Vibrating nuclei narrow the energy gap of this model semiconductor. For spring-like (harmonic) vibrations, the narrowing grows with the mean square displacement. Classically that is proportional to $T$, so the gap would follow a straight line back to $E_b$, its value with the nuclei held still. Quantum nuclei never stop moving, so the true curve bends. Draw a tangent to it at temperature $T$, extend it to $T=0$, and call the gap you read there $I$. How far is $I$ from $E_b$?

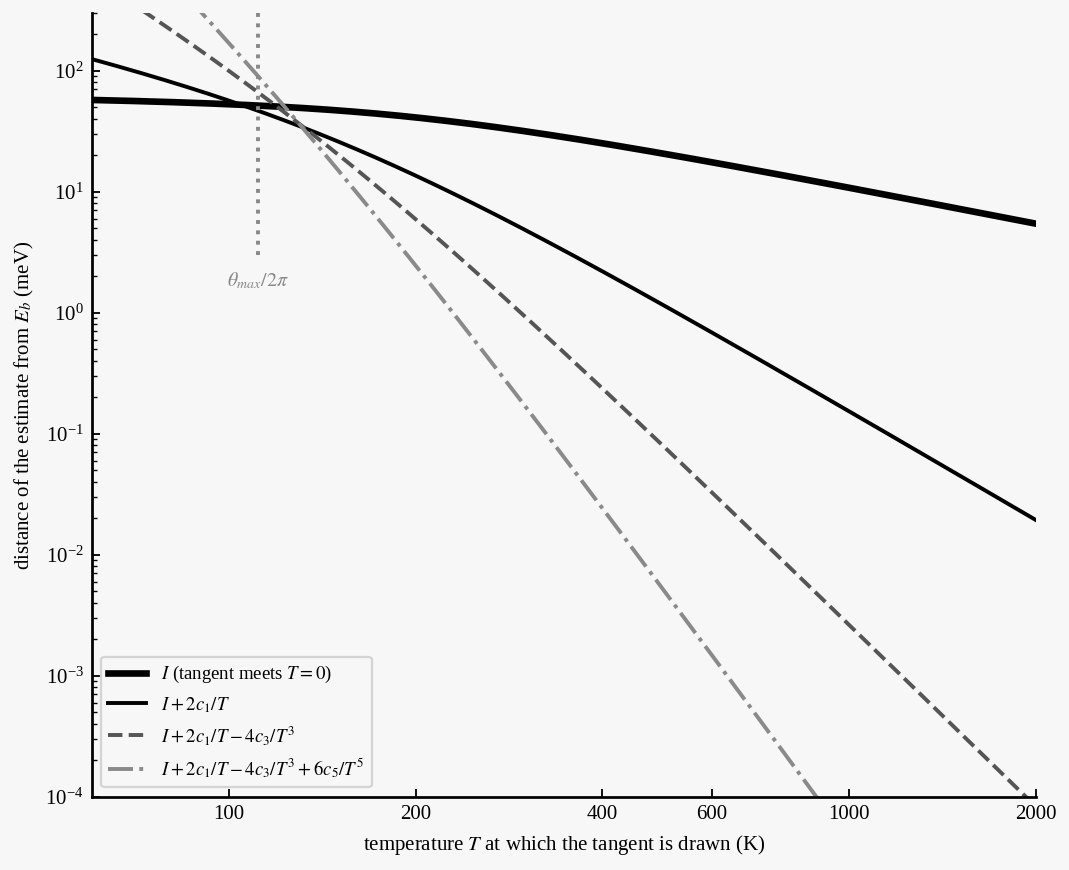

**Thick line, left end.** In the cold, only zero-point motion remains and the gap barely changes. The tangent is almost flat, so it misses $E_b$ by nearly the whole zero-point narrowing. Read its size where the line levels off.

**Thick line, right end.** When hot, the gap is

$$E_b-ST-\frac{c_1}{T}+\frac{c_3}{T^3}-\frac{c_5}{T^5}+\dots$$

with constants $S$ and $c_j$ set by the vibrations. The tangent removes $ST$ exactly. The term $-c_1/T$ has slope $c_1/T^2$; going back a distance $T$ lowers it by another $c_1/T$. The miss is therefore about $2c_1/T$, and doubling $T$ halves it.

**Thin solid line.** Add $2c_1/T$ back. There is no $1/T^2$ term, so the leftover shrinks as $1/T^3$. Between 1000 and 2000 K the line drops from about 0.15 to 0.02 meV, close to the expected factor $2^3=8$.

**Broken lines.** Each further correction removes the next odd power. The dashed line should fall 32-fold per doubling: test it from 400 to 800 K. The dash-dotted line is steeper still.

**The tangle.** Far along the series, each term is about $(\theta_{max}/2\pi T)^2$ times the one before, where $k\theta_{max}$ is the energy quantum of the fastest vibration and $k$ is Boltzmann's constant. Left of the dotted line this ratio exceeds 1, and the series diverges. Compare the four lines at 200 K and 100 K: their order has reversed, and the most "corrected" estimate is now the worst.